**The claim.** Let the energies of a $d^5$ ion in a cubic field be measured from its $^6A_1$ level. Then

$$E(^4A_1,{}^4E;{}^4G)=10B+5C+20\alpha,\qquad E(^4E;{}^4D)=17B+5C+6\alpha,$$

whatever the field strength $Dq$, while the lowest $^4T_1$ level approaches $10B+6C+12\alpha-10|Dq|$ at strong field. The comments below supply the steps between these lines.

**Comment 1: what is assumed.** Five electrons occupy one $d$ shell, and mixing with other shells is left out. All five orbitals share one radial function. The electrons repel each other through a rotationally invariant interaction with Slater parameters $F^0,F^2,F^4$. The surroundings act through a one-electron operator $h$ of cubic symmetry, with $\Delta=\varepsilon_{t_2}-\varepsilon_e=10|Dq|>0$, the tetrahedral order. Spin-orbit coupling is left out. The Trees term adds $\alpha L(L+1)$ to a term of orbital momentum $L$. The Racah parameters are

$$A=F^0-\tfrac19F^4,\qquad B=\tfrac1{49}\left(F^2-\tfrac59F^4\right),\qquad C=\tfrac5{63}F^4 .$$

The orbitals are real, and $(pq|rs)$ denotes the repulsion between the densities $pq$ and $rs$.

**Comment 2: a quartet is one hole and one electron.** Let $|\Phi\rangle$ have all five orbitals filled with spin up. It is the one determinant with $M_S=5/2$, hence a $^6S$ state, with energy $E_0$. The determinants with $M_S=3/2$ are

$$|ij\rangle=a^\dagger_{j\downarrow}a_{i\uparrow}|\Phi\rangle ,$$

with a spin-up hole in $i$ and a spin-down electron in $j$. There are 25 of them. One combination, $S_-|\Phi\rangle\propto\sum_i|ii\rangle$, belongs to the sextet. The 24 states orthogonal to it are quartets, because $M_S=3/2$ admits no spin below $3/2$.

Under a rotation $|\Phi\rangle$ is unchanged. Real orbitals transform with a real orthogonal matrix, so the hole index transforms just like the electron index. The states $|ij\rangle$ therefore behave as a product of two $l=2$ functions and contain $L=0,1,2,3,4$ once each. The value $L=0$ is the sextet, and the quartets are $^4P,{}^4D,{}^4F,{}^4G$.

**Comment 3: the energy matrix.** Three parts contribute to $\langle i'j'|H|ij\rangle$.

*The spin-up electrons.* Commuting $a_{i\uparrow}$ through their Hamiltonian $H_\uparrow$ gives

$$[a_i,H_\uparrow]=\sum_q h_{iq}a_q+\sum_{qrs}(iq|rs)\,a_r^\dagger a_sa_q .$$

In the filled shell $\langle a^\dagger_{i'}a^\dagger_ra_sa_q\rangle=\delta_{i'q}\delta_{rs}-\delta_{i's}\delta_{rq}$. With $H_\uparrow a_i=a_iH_\uparrow-[a_i,H_\uparrow]$, this part is

$$\delta_{jj'}\Big\{E_0\delta_{ii'}-h_{ii'}-\sum_k\big[(ii'|kk)-(ik|ki')\big]\Big\}.$$

*The spin-down electron alone.* It contributes $\delta_{ii'}h_{j'j}$.

*The repulsion between opposite spins.* The spin-up density is that of the filled shell minus the hole, which gives

$$\delta_{ii'}\sum_k(j'j|kk)-(j'j|ii').$$

The density $\sum_k d_k^2$ is spherical, so $\sum_k(ii'|kk)$ is a constant times $\delta_{ii'}$. The same constant appears for the electron with the opposite sign, and the two cancel. The sum $\sum_k(ik|ki')$ is also rotationally invariant. By Schur's lemma it equals $\bar K\delta_{ii'}$. What remains is

$$\langle i'j'|H-E_0|ij\rangle=\bar K\,\delta_{ii'}\delta_{jj'}-(j'j|ii')+\delta_{ii'}h_{j'j}-\delta_{jj'}h_{ii'} .$$

**Comment 4: the $d^5$ energies come from two electrons.** The integral $(j'j|ii')$ is the matrix element of the repulsion between two distinguishable $d$ electrons, one going from $i$ to $i'$ and the other from $j$ to $j'$. It is diagonal in $L$, with eigenvalue

$$w_L=\sum_{k=0,2,4}F^k\,25\,(-1)^L\begin{pmatrix}2&k&2\\0&0&0\end{pmatrix}^2\begin{Bmatrix}2&2&k\\2&2&L\end{Bmatrix}.$$

This follows from the multipole expansion of the repulsion. Evaluating the symbols and inserting the Racah parameters gives the second column below.

The constant $\bar K$ needs no separate sum. The $L=0$ state is the sextet, and $H$ commutes with $S_-$, so its energy is $E_0$. Hence $\bar K=w_0$. Without the cubic field and the Trees term, each quartet lies $w_0-w_L$ above the sextet.

| $L$ | $w_L-A$ | $d^5$ term | energy above $^6S$ | Trees term |
|---|---|---|---|---|
| 0 | $14B+7C$ | $^6S$ | $0$ | $0$ |
| 1 | $7B$ | $^4P$ | $7B+7C$ | $2\alpha$ |
| 2 | $-3B+2C$ | $^4D$ | $17B+5C$ | $6\alpha$ |
| 3 | $-8B$ | $^4F$ | $22B+7C$ | $12\alpha$ |
| 4 | $4B+2C$ | $^4G$ | $10B+5C$ | $20\alpha$ |

Below, $E_P,E_D,E_F,E_G$ stand for the sums of the last two columns.

**Comment 5: where electron-hole symmetry enters.** The field part of the matrix is the operator $V$ with

$$V|ij\rangle=(\varepsilon_j-\varepsilon_i)|ij\rangle$$

when $i$ and $j$ are cubic orbitals. Let $X|ij\rangle=|ji\rangle$ exchange the roles of hole and electron. Then $XVX=-V$. If two states $a$ and $b$ have the same exchange parity $x=\pm1$, then

$$\langle a|V|b\rangle=x^2\langle a|V|b\rangle=\langle a|XVX|b\rangle=-\langle a|V|b\rangle=0 .$$

The field thus couples states of opposite exchange parity.

The exchange symmetry of the Clebsch-Gordan coefficients for two $l=2$ functions is $(-1)^L$. So $^6S,{}^4D,{}^4G$ are even and $^4P,{}^4F$ are odd. The field has no matrix element within $^4G$, within $^4D$, or between them.

**Comment 6: why $A_1$ and $E$ escape, but $T_1$ does not.** Vanishing elements within $^4G$ do not suffice, since $^4G$ could still be pushed by $^4P$ or $^4F$. Cubic symmetry decides this. The $d$ functions are even under inversion, so an improper operation of the tetrahedral group acts on them as a rotation of the cubic group. The labels of that group can be used.

The character of a rotation by $\varphi$ is $\sin[(L+\tfrac12)\varphi]/\sin(\varphi/2)$. For the classes $E,8C_3,3C_2,6C_4,6C_2'$ this gives

| $L$ | characters | content |
|---|---|---|
| 1 | $3,\;0,\;-1,\;1,\;-1$ | $T_1$ |
| 2 | $5,\;-1,\;1,\;-1,\;1$ | $E+T_2$ |
| 3 | $7,\;1,\;-1,\;-1,\;-1$ | $A_2+T_1+T_2$ |
| 4 | $9,\;0,\;1,\;1,\;1$ | $A_1+E+T_1+T_2$ |

The odd terms, $L=1$ and $L=3$, contain neither $A_1$ nor $E$. For $E$ in $L=3$, for instance, the count is $(2\cdot7-8\cdot1-6\cdot1)/24=0$.

The level $^4A_1$ occurs once, in $^4G$. The level $^4E$ occurs twice, in $^4G$ and in $^4D$. Both parents are even, so $V$ vanishes in the whole $^4E$ block. The repulsion and the Trees term are diagonal in $L$ and do not mix the two $^4E$ levels either. The energies in the claim therefore hold to all orders in $\Delta$.

**Comment 7: what the two levels determine.** Call the two energies $E_1=10B+5C+20\alpha$ and $E_2=17B+5C+6\alpha$. Solving for the Racah parameters,

$$B=\frac{E_2-E_1}{7}+2\alpha,\qquad C=\frac{17E_1-10E_2}{35}-8\alpha .$$

The difference of the levels gives $B$ once $\alpha$ is specified. Setting a positive $\alpha$ to zero lowers the inferred $B$ by $2\alpha$ and raises $C$ by $8\alpha$.

**Comment 8: the $^4T_1$ matrix without new integrals.** Name the orbitals $\xi=yz$, $\eta=xz$, $\zeta=xy$ and $v=x^2-y^2$. The states that transform as the $z$ component of $T_1$ are

$$p=|\zeta v\rangle,\qquad q=|v\zeta\rangle,\qquad r=\frac{|\xi\eta\rangle-|\eta\xi\rangle}{\sqrt2}.$$

The sextet has the configuration $t_2^3e^2$. State $p$ moves an electron from $t_2$ to $e$ and has $V=-\Delta$. State $q$ does the reverse and has $V=+\Delta$. State $r$ has $V=0$.

Form $g=(p+q)/\sqrt2$ and $s=(p-q)/\sqrt2$. The state $g$ is even. Among the even terms $^4G$ alone contains $T_1$, so $g$ is its $T_1$ state. The odd states $s$ and $r$ span the $T_1$ states of $^4P$ and $^4F$.

To separate these two, note that the matrix of $\partial/\partial\phi$ in the $d$ orbitals is a vector component. Its entries therefore form the $L=1$ state. The derivative connects $\zeta$ with $v$ with weight 2, and $\xi$ with $\eta$ with weight 1. Including signs,

$$|P\rangle=\frac{2s+r}{\sqrt5},\qquad |F\rangle=\frac{s-2r}{\sqrt5}.$$

Since $Vg=-\Delta s$, the matrix in the order $G,F,P$ is

$$\begin{pmatrix}E_G&-\Delta/\sqrt5&-2\Delta/\sqrt5\\-\Delta/\sqrt5&E_F&0\\-2\Delta/\sqrt5&0&E_P\end{pmatrix}.$$

Reversing the sign of $g$ reverses the sign of $\Delta$. The eigenvalues are thus the same for the octahedral order of the orbitals.

**Comment 9: weak and strong field.** The diagonal element of $G$ has no term linear in $\Delta$. If $E_G$ lies below $E_P$ and $E_F$, second-order perturbation theory gives at small $\Delta$

$$E(^4T_1)=E_G-\frac{\Delta^2}{5}\left[\frac{4}{E_P-E_G}+\frac1{E_F-E_G}\right]+O(\Delta^4).$$

For strong field, return to the order $p,r,q$:

$$\begin{pmatrix}a-\Delta&-k&-c\\-k&b&k\\-c&k&a+\Delta\end{pmatrix},$$

$$a=10B+6C+12\alpha,\qquad b=19B+7C+10\alpha,$$

$$k=3\sqrt2\,B+2\sqrt2\,\alpha,\qquad c=C-8\alpha .$$

The couplings $k$ and $c$ stay fixed, while the distances from the first diagonal element grow as $\Delta$ and $2\Delta$. Their effect on the lowest level is therefore of order $1/\Delta$, and

$$E(^4T_1)=10B+6C+12\alpha-\Delta+O(1/\Delta).$$

The coefficient of $C$ is 6 here and 5 in $^4G$ because $p$ is an equal mixture of the even state $g$ and the odd state $s$.

**Comment 10: numbers for a model of Fe$^{3+}$ in GaN.** Treat Fe$^{3+}$ as a $d^5$ ion at a tetrahedral site, with any trigonal part of the field set to zero. Assume that the two field-independent levels lie at $E_1=$ 2.8 eV and $E_2=$ 3.15 eV, and assume a Trees parameter of 10.0 meV. Both energies are below the fundamental gap of GaN, 3.44 eV at 300 K (compiled value, Wing 2021), so a photon resonant with either level carries less than the gap energy.

Comment 7 gives $B=$ 70.0 meV and $C=$ 380 meV. With $\alpha=0$ the same two levels would give $B=$ 50.0 meV and $C=$ 460 meV.

Now take an assumed splitting $\Delta=$ 1.2 eV. The lowest eigenvalue of the $^4T_1$ matrix is 1.83 eV. The leading strong-field expression gives 1.90 eV, which is higher because the couplings $k$ and $c$ push the lowest level down. Raising the assumed splitting to 1.5 eV lowers the $^4T_1$ level to 1.54 eV. The levels at 2.8 eV and 3.15 eV stay where they are.

The plot below shows these levels against $\Delta$, with $B=$ 70.0 meV, $C=$ 380 meV and $\alpha=$ 10.0 meV held fixed. The two field-independent energies are horizontal lines, while the lowest $^4T_1$ level falls as $\Delta$ grows. The leading strong-field expression lies above that level and comes closer to it with increasing $\Delta$.

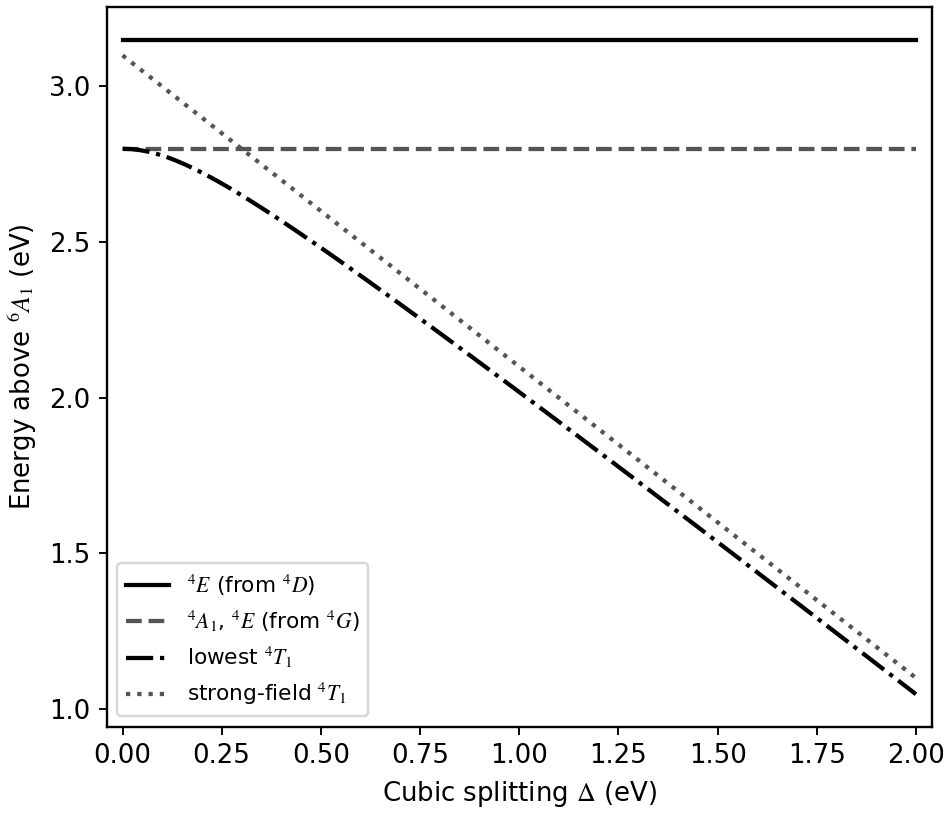

